## Base storage behind a collector heterojunction barrier

An npn transistor has a uniform neutral base, $0<x<W_B$, with electron diffusion coefficient $D_n$. Transport is steady, one-dimensional and free of recombination and drift. At the collector edge the conduction band rises by a barrier $\phi>0$. The electrons are nondegenerate, and none return from the collector. With $J_C>0$ the magnitude of the collector current density and $v_0$ the barrier-free exit velocity, the exit condition is

$$J_C=q\,v_0\,e^{-\phi/k_BT}\,n(W_B).$$

The stored electron charge per area has magnitude $Q_B=q\int_0^{W_B}n\,dx$. The quantity sought is $\tau=Q_B/J_C$.

### A wrong attempt

**This derivation is wrong.**

1. Without a barrier, $\tau_0=\dfrac{W_B^2}{2D_n}+\dfrac{W_B}{v_0}$.
2. The barrier passes a fraction $e^{-\phi/k_BT}$ of the electrons that reach it, so at fixed $Q_B$ the current falls by this factor.
3. Hence
$$\tau_{\text{wrong}}=\left(\frac{W_B^2}{2D_n}+\frac{W_B}{v_0}\right)e^{\phi/k_BT}.$$

### The symptom

Let $v_0\to\infty$ at fixed $\phi$ and $J_C$. The exit condition then forces $n(W_B)\to0$. The profile becomes a triangle of height $J_CW_B/(qD_n)$, whose charge gives $\tau=W_B^2/(2D_n)$, independent of $\phi$. The wrong formula instead tends to $(W_B^2/2D_n)\,e^{\phi/k_BT}$.

### The faulty line

Line 2 is at fault. The Boltzmann factor multiplies the edge density $n(W_B)$, and line 2 tacitly holds that density fixed along with $Q_B$. At fixed $Q_B$, a higher barrier flattens the profile and raises $n(W_B)$, so the current falls by less than the Boltzmann factor.

### The mended derivation

Without recombination the current is the same at every $x$:

$$J_C=-qD_n\frac{dn}{dx}.$$

Integrating back from the collector edge and inserting the exit condition gives

$$n(x)=\frac{J_C}{q v_0}\,e^{\phi/k_BT}+\frac{J_C}{qD_n}(W_B-x).$$

At fixed $J_C$, the barrier raises the whole profile by a constant and leaves its slope unchanged. Integration over the base yields

$$\boxed{\tau=\frac{W_B^2}{2D_n}+\frac{W_B}{v_0}\,e^{\phi/k_BT}}$$

At fixed $Q_B$, the current relative to its barrier-free value is therefore $\tau_0/\tau$, which exceeds $e^{-\phi/k_BT}$ for $\phi>0$.

### The size of the error

Subtracting the two results leaves

$$\tau_{\text{wrong}}-\tau=\frac{W_B^2}{2D_n}\left(e^{\phi/k_BT}-1\right).$$

Consider a model transistor with a GaAs base and an InGaP collector, $\phi=60$ meV and $T=300$ K. The assumed parameters are $W_B=100$ nm, $D_n=30$ cm²/s and $v_0=10^{7}$ cm/s. The Boltzmann factor $e^{\phi/k_BT}$ is 10.2.

| Quantity | Value |
|---|---|
| Diffusion term $W_B^2/(2D_n)$ | 1.67 ps |
| Exit term with barrier | 10.2 ps |
| Correct $\tau$ | 11.9 ps |
| $\tau_{\text{wrong}}$ | 27.2 ps |
| Error $\tau_{\text{wrong}}-\tau$ | 15.3 ps |

For this model the slip overstates the stored charge at a given current by a factor of 2.29. At fixed charge the barrier reduces the current to 0.225 of its barrier-free value, whereas line 2 predicts 0.0982.

The subtraction of the two results is illustrated by plotting $\tau$ and $\tau_{\text{wrong}}$ against the barrier $\phi$, with $T=300$ K, $W_B=100$ nm, $D_n=30$ cm²/s and $v_0=10^{7}$ cm/s held fixed. The curves meet at $\phi=0$ and separate as the barrier grows. On the logarithmic axis $\tau_{\text{wrong}}$ is a straight line, while the correct $\tau$ starts with a gentler slope, because its diffusion term does not depend on $\phi$.

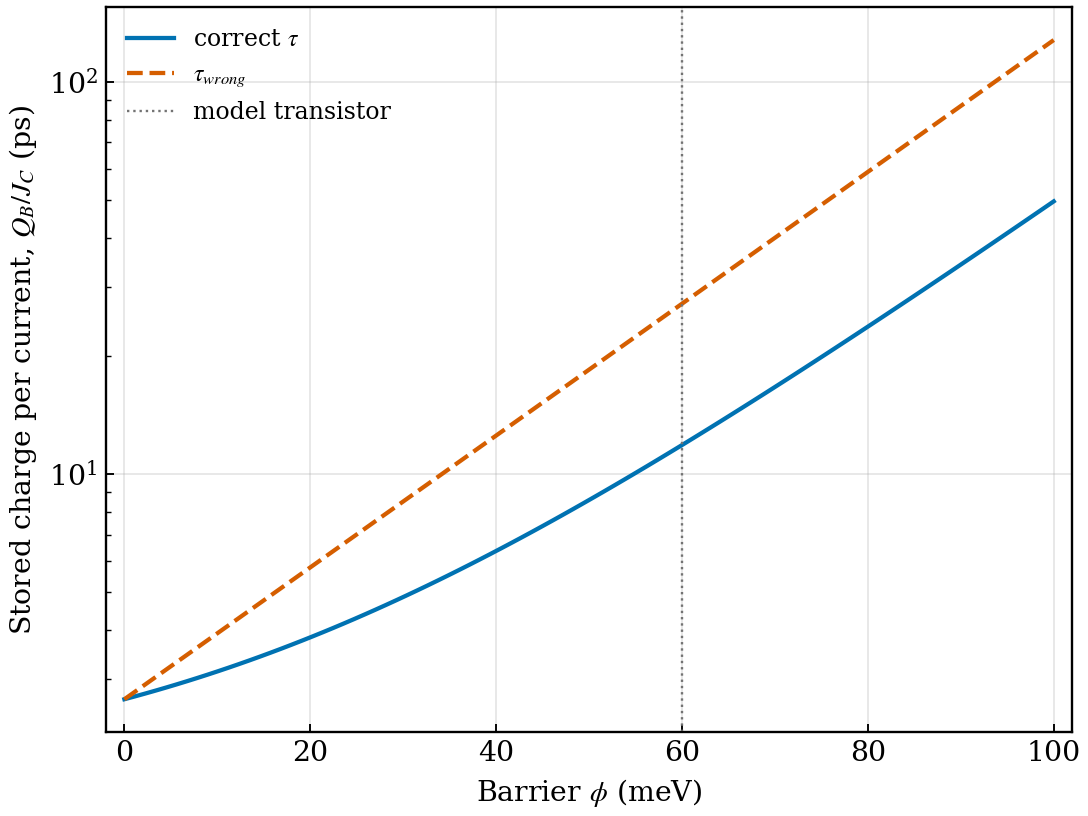

